\section*{Appendix: Neutral rolling mode of a single molten joint}

\subsection*{Premises and conventions}

A molten joint connects two flat, rigid, circular pads. Pad 1, of radius $a_1$, is fixed on a flat substrate. Pad 2, of radius $a_2$, belongs to a rigid plate that is free to move. The derivation uses the following premises.

\begin{enumerate}
\item The liquid covers both pads completely, and its contact lines stay pinned at the pad rims. The liquid--pad areas are therefore constant.
\item The liquid is incompressible, with volume $V$. Its surface tension $\gamma$ is constant and uniform.
\item Gravity is omitted for liquid and plate, and no other load acts on the plate. The ambient pressure is uniform, so it exerts no net force on a closed body.
\item The motion is quasi-static, and the plate does not touch the substrate.
\item In the coaxial starting position the joint has a profile $r(z)$ that is single-valued and twice continuously differentiable. It bulges so that its widest section lies between the pads.
\end{enumerate}

The $z$ axis points from the substrate to the plate. The unit vector $\mathbf n_i$ is normal to pad $i$ and points out of the liquid, and $\mathbf c_i$ is the centre of pad $i$. The excess pressure $\Delta p$ is the liquid pressure minus the ambient pressure. With $A$ the area of the free surface, the energy is
\begin{equation}
U=\gamma A+\text{constant},
\label{eq:energy}
\end{equation}
because the wetted pad areas do not change and there is no load potential.

\subsection*{The unloaded coaxial joint is spherical}

Cut the coaxial joint at height $z$ and consider the plate together with the liquid above the cut. Surface tension pulls this body down along the cut circle, and the excess pressure pushes it up over the cut disc. The meridian makes an angle with the axis whose cosine is $1/\sqrt{1+r'^2}$. Since the plate carries no load,
\begin{equation}
\frac{2\pi r\gamma}{\sqrt{1+r'^2}}=\pi r^2\Delta p .
\label{eq:slice}
\end{equation}
The left side is positive, so $\Delta p>0$, and the length
\begin{equation}
R=\frac{2\gamma}{\Delta p}
\label{eq:laplace}
\end{equation}
is well defined. Equation \eqref{eq:slice} becomes $r\sqrt{1+r'^2}=R$. Squaring it and writing $w=r^2$, with $w'=2rr'$, gives
\begin{equation}
w+\frac{w'^2}{4}=R^2,
\qquad
w'\left(1+\frac{w''}{2}\right)=0 .
\label{eq:profile}
\end{equation}
The second relation is the derivative of the first. If $w'$ vanished on an interval, the surface there would be a cylinder of radius $R$, and the Young--Laplace law would require $\Delta p=\gamma/R$. This contradicts \eqref{eq:laplace}. Hence $w''=-2$ on a dense set of heights, and by continuity at all heights. Integration, with the constant fixed by the first relation, gives
\begin{equation}
r^2+(z-z_0)^2=R^2 .
\label{eq:sphere}
\end{equation}
The free surface is part of a sphere of radius $R$, and both rims lie on that sphere. Take its centre $O$ as origin, so that $z_0=0$. By the fifth premise $O$ lies between the pad planes, at the distances
\begin{equation}
d_i=\sqrt{R^2-a_i^2}>0,\qquad i=1,2 .
\label{eq:distances}
\end{equation}
Thus $\mathbf c_1=-d_1\mathbf e_z$ and $\mathbf c_2=d_2\mathbf e_z$. The half-angle $\alpha_i$ under which pad $i$ is seen from $O$ obeys $\sin\alpha_i=a_i/R$ and $\cos\alpha_i=d_i/R$, with $0<\alpha_i<\pi/2$.

\subsection*{Volume and free area}

The plane of pad $i$ cuts from the ball a solid cap $K_i$ that lies outside the liquid. Its volume and the area of its curved face are
\begin{equation}
\Omega_i=\pi\int_{d_i}^{R}(R^2-\zeta^2)\,d\zeta
=\pi\left(\frac{2R^3}{3}-R^2d_i+\frac{d_i^3}{3}\right),
\qquad
S_i=2\pi R(R-d_i).
\label{eq:caps}
\end{equation}
The liquid is the ball without the two caps, and its free surface is the sphere without their curved faces. Therefore
\begin{equation}
V=\frac{4\pi R^3}{3}-\Omega_1-\Omega_2
=\pi\sum_{i=1}^{2}\left(a_i^2d_i+\frac{2}{3}d_i^3\right),
\label{eq:volume}
\end{equation}
\begin{equation}
A_0=4\pi R^2-S_1-S_2=2\pi R(d_1+d_2).
\label{eq:area}
\end{equation}
The last form of \eqref{eq:volume} follows by inserting $R^2=a_i^2+d_i^2$. Each $d_i$ increases with $R$ at fixed pad radii, so $V$ increases with $R$ as well. A given volume above the value at $R=\max(a_1,a_2)$ therefore fixes one radius $R$.

\subsection*{Rolling the pad over the sphere}

Keep pad 1 and the sphere in place, and rotate the plate about $O$ by an angle $\varphi\ge 0$ around the $y$ axis. Then
\begin{equation}
\mathbf n_2=(\sin\varphi,0,\cos\varphi),
\qquad
\mathbf c_2=d_2\,\mathbf n_2 .
\label{eq:roll}
\end{equation}
The rim of pad 2 stays on the sphere because a rotation about $O$ preserves distances from $O$. The cap $K_2$ moves as a rigid body, so $\Omega_2$ and $S_2$ keep their values.

The subtractions in \eqref{eq:volume} and \eqref{eq:area} remain valid while the two caps are disjoint. The angle between $\mathbf n_1=-\mathbf e_z$ and $\mathbf n_2$ is $\pi-\varphi$, so the curved faces are disjoint for
\begin{equation}
\varphi<\pi-\alpha_1-\alpha_2 .
\label{eq:range}
\end{equation}
The solid caps are then disjoint too. To see this, suppose that a point $\mathbf x$ belonged to both, so that $\mathbf x\cdot\mathbf n_i\ge d_i$ for $i=1,2$. For $\varphi=0$ the two inequalities contradict each other, since $\mathbf n_1=-\mathbf n_2$ and $d_i>0$. For $\varphi>0$, move from $\mathbf x$ along $\mathbf n_1+\mathbf n_2$. Both products $\mathbf x\cdot\mathbf n_i$ grow, because $(\mathbf n_1+\mathbf n_2)\cdot\mathbf n_i=1+\mathbf n_1\cdot\mathbf n_2>0$. The path reaches the sphere at a point that belongs to both curved faces, which contradicts \eqref{eq:range}.

Within the range \eqref{eq:range} the ball without its two caps is thus a liquid body with the required volume $V$, the required rims and the free area $A_0$. It lies on the inner side of both pad planes, so it touches the plate and the substrate at the pads alone. The motion of the pad centre consists of
\begin{equation}
s=d_2\sin\varphi,
\qquad
u=-d_2(1-\cos\varphi),
\label{eq:shift}
\end{equation}
where $s$ is the lateral shift and $u$ the change in height. To first order in $\varphi$ the motion combines a tilt $\varphi$ with a shift $d_2\varphi$, at constant height.

The same construction works for a rotation about the $x$ axis. A joint with circular pads therefore has two independent rolling directions, one in each of two perpendicular vertical planes. Rotation of the plate about $\mathbf n_2$ maps the circular pad onto itself and is a third, trivial neutral motion.

\subsection*{Force and torque on the rolled pad}

Let $\mathbf e_1,\mathbf e_2$ be perpendicular unit vectors in the plane of pad 2 with $\mathbf e_1\times\mathbf e_2=\mathbf n_2$, and let $\boldsymbol\rho=\cos\theta\,\mathbf e_1+\sin\theta\,\mathbf e_2$. A rim point $\mathbf x$, and the unit tangent $\boldsymbol\nu$ of the sphere that points from the rim into the free surface, are
\begin{equation}
\mathbf x=R(\cos\alpha_2\,\mathbf n_2+\sin\alpha_2\,\boldsymbol\rho),
\qquad
\boldsymbol\nu=-\sin\alpha_2\,\mathbf n_2+\cos\alpha_2\,\boldsymbol\rho .
\label{eq:rim}
\end{equation}
The free surface pulls the rim with the force $\gamma\boldsymbol\nu$ per unit length. The integral of $\boldsymbol\rho$ over the full circle vanishes, so the total pull is $-2\pi a_2\gamma\sin\alpha_2\,\mathbf n_2$. The spherical surface satisfies the Young--Laplace law with $\Delta p=2\gamma/R$, and this pressure pushes on the pad area. The sum is
\begin{equation}
\mathbf F=\left(-2\pi a_2\gamma\,\frac{a_2}{R}+\frac{2\gamma}{R}\,\pi a_2^2\right)\mathbf n_2=\mathbf 0 .
\label{eq:force}
\end{equation}
For the torque about $O$, equation \eqref{eq:rim} gives
\begin{equation}
\mathbf x\times\boldsymbol\nu
=R(\cos^2\alpha_2+\sin^2\alpha_2)\,\mathbf n_2\times\boldsymbol\rho
=R\,\mathbf n_2\times\boldsymbol\rho ,
\label{eq:torque}
\end{equation}
whose integral over the rim is zero. The resultant of the uniform pressure acts at $\mathbf c_2$ along $\mathbf n_2$. Its line of action passes through $O$, so it has no torque about $O$. Since the total force vanishes, the torque vanishes about every other point as well. These results hold at each $\varphi$ in the range \eqref{eq:range}, hence for finite rolling angles and not merely to first order.

\subsection*{The rolled positions are the energy minimum}

It remains to show that the spherical surface has the least area, and that leaving the rolling motion costs energy. Consider an arbitrary position of the plate and an arbitrary liquid body of volume $V$ that covers both pads, with free area $A$. Attach to each pad the solid cap $K_i$ of \eqref{eq:caps}, in the orientation it has in the coaxial joint relative to its pad. The comparison admits positions and liquid bodies for which the caps and the liquid do not overlap. Liquid and caps together form a body with volume $V+\Omega_1+\Omega_2=4\pi R^3/3$ and surface area $A+S_1+S_2$. By the isoperimetric theorem a body of this volume has at least the surface area of the ball, so
\begin{equation}
A\ge 4\pi R^2-S_1-S_2=A_0 .
\label{eq:bound}
\end{equation}
Equality requires the combined body to be a ball of radius $R$. The curved faces of both caps then lie on one sphere, and their centres of curvature coincide:
\begin{equation}
\mathbf c_2-d_2\mathbf n_2=\mathbf c_1-d_1\mathbf n_1=\mathbf 0 .
\label{eq:valley}
\end{equation}
This is the condition met by the rolled positions \eqref{eq:roll}. Two conclusions follow.

First, at each rolled position the spherical surface minimises the area, and the minimum energy is the same constant $\gamma A_0$, apart from the constant in \eqref{eq:energy}. Second, every admitted position that violates \eqref{eq:valley} has a larger energy. A tilt with fixed pad centre $\mathbf c_2=d_2\mathbf e_z$ satisfies \eqref{eq:valley} for $\mathbf n_2=\mathbf e_z$ alone, because $d_2>0$. A shift with fixed normal $\mathbf n_2=\mathbf e_z$ satisfies it for $\mathbf c_2=d_2\mathbf e_z$ alone. Pure tilt and pure shift are therefore opposed, while their rolling combination is not. Condition \eqref{eq:valley} imposes three equations on the six coordinates of the plate, which leaves the two rolling motions and the trivial rotation about $\mathbf n_2$.

\subsection*{Stiffness matrix for shift and tilt}

Let $U(s,\varphi,u)$ now denote the minimum energy for independent shift $s$, tilt $\varphi$ and height change $u$ in the $xz$ plane, and assume that it is twice continuously differentiable at the coaxial position. Subscripts on $K$ mark its second derivatives there. Both $\partial U/\partial s$ and $\partial U/\partial\varphi$ vanish along the curve \eqref{eq:shift}. Differentiate them along this curve at $\varphi=0$, where $ds/d\varphi=d_2$ and $du/d\varphi=0$:
\begin{equation}
K_{ss}d_2+K_{s\varphi}=0,
\qquad
K_{s\varphi}d_2+K_{\varphi\varphi}=0 .
\label{eq:null}
\end{equation}
With $k=K_{ss}$ the matrix and the quadratic energy at $u=0$ are
\begin{equation}
K=k\begin{pmatrix}1&-d_2\\-d_2&d_2^2\end{pmatrix},
\qquad
U-U_0=\frac{k}{2}\,(s-d_2\varphi)^2 ,
\label{eq:stiffness}
\end{equation}
where $U_0$ is the energy of the coaxial joint and $k\ge 0$ because that energy is a minimum. To this order the restoring force and torque depend on the single combination $s-d_2\varphi$. Along the curve \eqref{eq:shift} itself the energy keeps the value $U_0$ throughout the range \eqref{eq:range}, so capillarity does not select the coaxial position among the rolled positions.

\subsection*{Numerical illustration: one indium bump under a micromirror plate}

A molten indium bump of volume 60000 $\mu$m$^3$ joins a substrate pad of radius $a_1=$ 20 $\mu$m to a pad of radius $a_2=$ 15 $\mu$m at the centre of a circular micromirror plate of radius $L=$ 200 $\mu$m. The underside of the plate lies in the plane of pad 2, and the substrate surface lies in the plane of pad 1. The plate is treated as weightless, in accordance with the third premise. The surface tension is an assumed model parameter, $\gamma=$ 0.5 N/m. It affects the forces quoted below but not the geometry.

Equation \eqref{eq:volume} gives $R=$ 25.4 $\mu$m. From \eqref{eq:distances}, $d_1=$ 15.6 $\mu$m and $d_2=$ 20.5 $\mu$m, so the coaxial gap is $d_1+d_2=$ 36.1 $\mu$m. The surface tension pulls pad 2 towards the liquid with 0.0279 mN, and the excess pressure pushes it away with the same force, as \eqref{eq:force} requires.

The rolling motion ends when the lowest point of the plate edge meets the substrate. That point has the height $d_2\cos\varphi-L\sin\varphi$ above $O$, and the substrate has the height $-d_1$. The contact angle of the plate, $\varphi_c$, therefore satisfies
\begin{equation}
L\sin\varphi_c-d_2\cos\varphi_c=d_1,
\qquad
\varphi_c=\arctan\frac{d_2}{L}+\arcsin\frac{d_1}{\sqrt{L^2+d_2^2}} .
\label{eq:contact}
\end{equation}
The second form follows by writing the left side of the first as $\sqrt{L^2+d_2^2}\,\sin(\varphi_c-\arctan(d_2/L))$. The result is $\varphi_c=$ 10.3 degrees, which lies below the cap limit of 91.7 degrees from \eqref{eq:range}. At this tilt, \eqref{eq:shift} gives a lateral shift of the pad centre of 3.66 $\mu$m and a descent of 0.329 $\mu$m. Under the stated premises, the model plate can take any tilt from zero up to edge contact, in any azimuthal direction, with zero capillary restoring force and torque.

The plot below shows the contact angle $\varphi_c$ from \eqref{eq:contact} against the plate radius $L$, with the pad radii held at $a_1=$ 20 $\mu$m and $a_2=$ 15 $\mu$m and the volume at 60000 $\mu$m$^3$. The curve starts at the cap limit for $L=a_2$, where the plate ends at the pad rim, and falls as the plate becomes wider. For every plate wider than its pad, edge contact therefore ends the neutral rolling before the cap limit is reached.

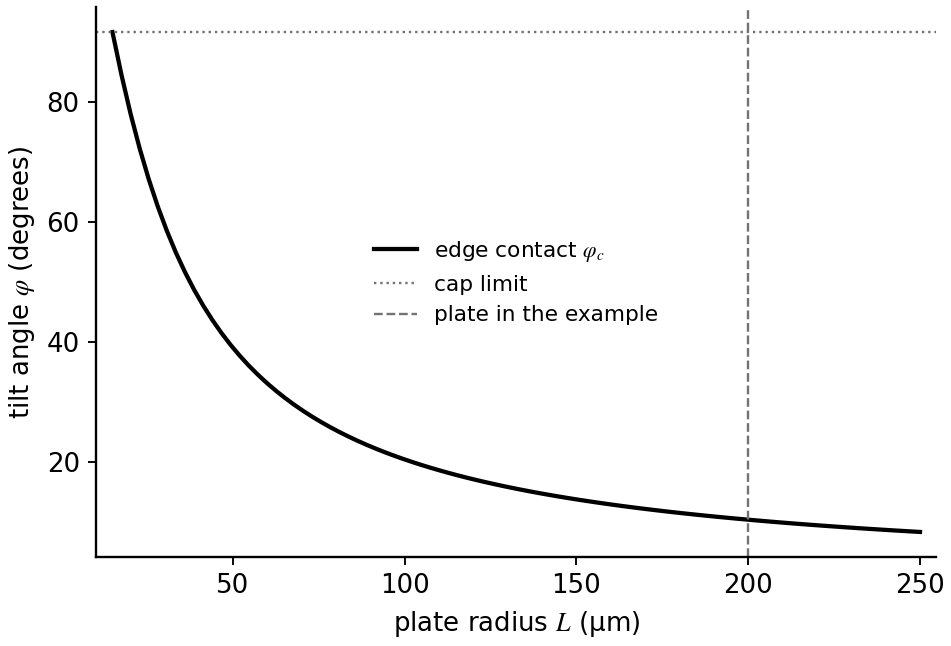

